**Popcorn selection rule: delamination spreading or package cracking**

**Result**

A circular blister of radius a is sealed by a film of thickness t, Young's modulus E and Poisson ratio ν, clamped at its rim to a rigid substrate. Pressure p lifts the film. Let s be the film strength and Γ the interface toughness. As p rises at fixed a, the delamination spreads before the film cracks at the rim if

Γ < g (1 − ν²) s² t/(6E), with g = 1 − 2f + 4f².

Here f is the membrane share of the tensile stress at the rim when that stress reaches s.

- Small deflection, bending alone: f = 0 and g = 1.
- Large deflection, to leading order in a narrow bending zone at the rim: f depends on ν alone. For the assumed value ν = 0.35, f = 0.178 and g = 0.771.

In each of these two limits the threshold contains neither p nor a, but the two thresholds differ.

Premises: the film is linear elastic, isotropic and free of initial stress; squared slopes are small; Γ is a single value, independent of the mix of opening and shear; the rim stress and the energy release rate G rise with p. G is the energy released per newly delaminated area at held pressure.

**Setting**

A model solder mask of thickness 0.025 mm covers a copper plane, which is treated as rigid. The blister radius is 4 mm. Assumed parameters are E = 3 GPa, ν = 0.35, s = 60 MPa and Γ = 3.9 J/m². The question is whether the blister spreads or the mask cracks first.

**Attempt (wrong: it keeps small-deflection bending throughout)**

Write w for the deflection, φ = −dw/dr for the slope and D = Et³/(12(1 − ν²)) for the bending stiffness. The attempt starts from

D(φ″ + φ′/r − φ/r²) = −pr/2.   (W)

With a clamped rim this gives w = p(a² − r²)²/(64D). The rim moment has magnitude pa²/8, hence

σ = 3pa²/(4t²),
G = 3(1 − ν²)p²a⁴/(32Et³).

Eliminating pa² gives G = (1 − ν²)σ²t/(6E). At σ = s this is 4.39 J/m², which exceeds Γ. The attempt concludes that the blister spreads first. It also puts the cracking pressure of a blister that stays attached at 4t²s/(3a²) = 3.12 kPa.

Both the verdict and the pressure are wrong.

**Symptom**

At its own cracking pressure the attempt predicts a central deflection

w₀ = (1 − ν²)sa²/(4Et) = 2.81 mm,

which is 112 film thicknesses. The radial strain is u′ + φ²/2, where u is the radial displacement. Since u vanishes at the centre and at the rim, the mean radial strain must be

(1/a)∫₀ᵃ (φ²/2) dr = 64w₀²/(105a²) = 0.300.

This exceeds s/E = 0.0200, yet the attempt assigns no membrane force to it.

**Faulty line**

Line (W) omits the radial membrane force N per unit length. The balance is

D(φ″ + φ′/r − φ/r²) = Nφ − pr/2.   (1)

**Mended derivation**

*1. Energy release rate at the rim.* Let U be the elastic energy per area. The potential energy is Π = ∫₀ᵃ 2πr(U − pw) dr. When the clamp moves outward by δa, the conditions u = w = φ = 0 move with it, so at the old rim δu = −u′δa, δφ = −φ′δa and δw = 0. Equilibrium removes the interior terms, leaving

dΠ/da = 2πa(U − Nu′ − Dφ′²).

At the rim the hoop strain and hoop curvature vanish, so U = (Nu′ + Dφ′²)/2 and N = Etu′/(1 − ν²). With M = D|φ′| this gives

G = −(1/(2πa)) dΠ/da = M²/(2D) + (1 − ν²)N²/(2Et).   (2)

*2. General threshold.* The rim bends so that its pressurised face is in tension, and the membrane tension adds to this: σ = N/t + 6M/t². At σ = s, put N = fst and M = (1 − f)st²/6 into (2):

G = (1 − ν²)(s²t/E)[(1 − f)²/6 + f²/2] = (1 − ν²)s²t(1 − 2f + 4f²)/(6E).

This is the stated rule. As p → 0, the bending stress is proportional to p and the membrane stress to p², so f → 0.

*3. Bending zone at the rim.* At large deflection, bending is confined to a zone of width ℓ = √(D/N), with ℓ ≪ a. Outside it, (1) reduces to Nφ = pr/2. Inside it, to leading order, N is constant and

φ = (pa/(2N))[1 − exp(−(a − r)/ℓ)].

Hence M = (pa/2)√(D/N).

*4. Membrane force.* The hoop force is (rN)′. Eliminating u from the two strains gives

N″ + 3N′/r = −Etp²/(8N²),

and u(a) = 0 requires aN′ + (1 − ν)N = 0 at r = a.

Set N = (Etp²a²)^(1/3) b H(y), with y = y₁r²/a², y₁ = 1/(64b³) and H(0) = 1. Then

yH″ + 2H′ = −2/H²,
H = 1 − y − (2/3)y² − (13/18)y³ − …

The coefficient of yᵏ follows from k(k + 1)hₖ = −2 × (coefficient of yᵏ⁻¹ in H⁻²). The rim condition becomes 2y₁H′(y₁) + (1 − ν)H(y₁) = 0. With the series taken to y¹⁰ and ν = 0.35, its root is y₁ = 0.187. The scaled rim force is n = bH(y₁) = 0.343.

*5. Membrane share.* The ratio of bending to membrane stress at the rim is

q = 6M/(tN) = √3/(2√(1 − ν²) n^(3/2)) = 4.61.

Pressure, radius, thickness and modulus have cancelled. Therefore f = 1/(1 + q) = 0.178 and g = 0.771.

*6. Check by volume.* In the membrane limit the blister volume V is proportional to p^(1/3)a^(10/3). Then Π = −(3/4)pV and G = 5pV/(4πa²). Evaluating V from the force profile reproduces (2) with the rim values of steps 3 and 4.

**Size of the error in this setting**

The corrected threshold is 3.38 J/m², against 4.39 J/m² in the attempt. The attempt overstates it by 29.8 %. The assumed Γ = 3.9 J/m² lies between the two, so the verdict reverses: the mask cracks at the rim before the blister spreads.

The corrected cracking pressure follows from N = fst:

p = (fst/n)^(3/2)/(a√(Et)) = 19.9 kPa.

This is 6.37 times the attempt's value. The central deflection is then 0.261 mm, or 10.5 film thicknesses, and ℓ/a = 0.0323, consistent with a narrow bending zone.

The reversed verdict does not hinge on the precise leading-order value of f. Solving g(1 − ν²)s²t/(6E) < Γ for f shows that it holds for every f between 0.0637 and 0.436.

The threshold toughness g(1 − ν²)s²t/(6E) is plotted against the membrane share f, with t = 0.025 mm, E = 3 GPa, ν = 0.35 and s = 60 MPa held fixed. It starts above the assumed Γ at f = 0, the bending-only limit, and lies below Γ between the two crossings. The large-deflection value f = 0.178 falls well inside that interval, where the mask cracks first.

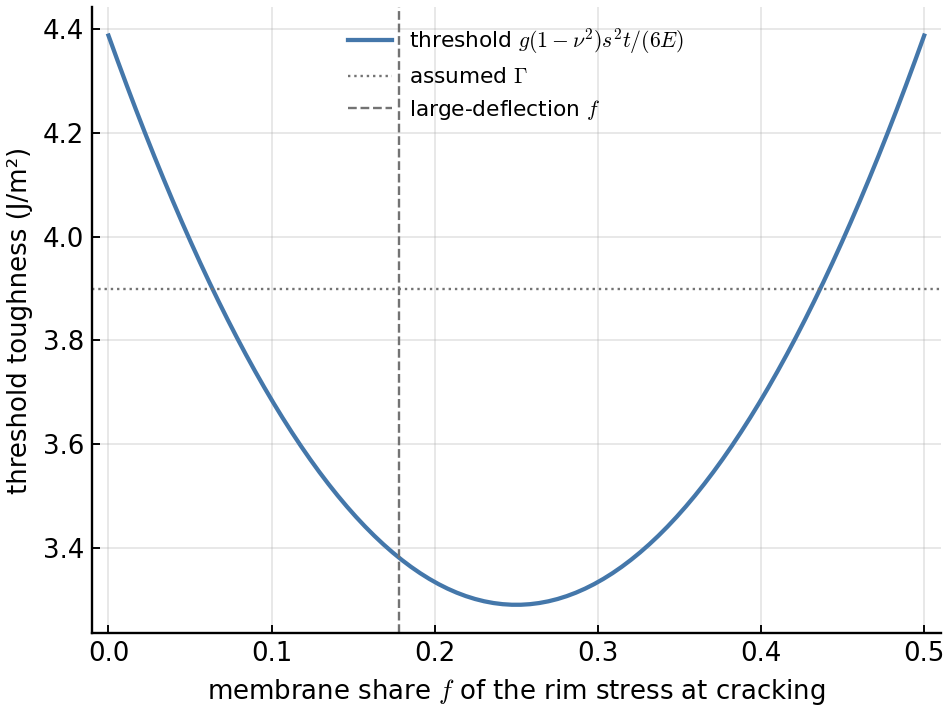

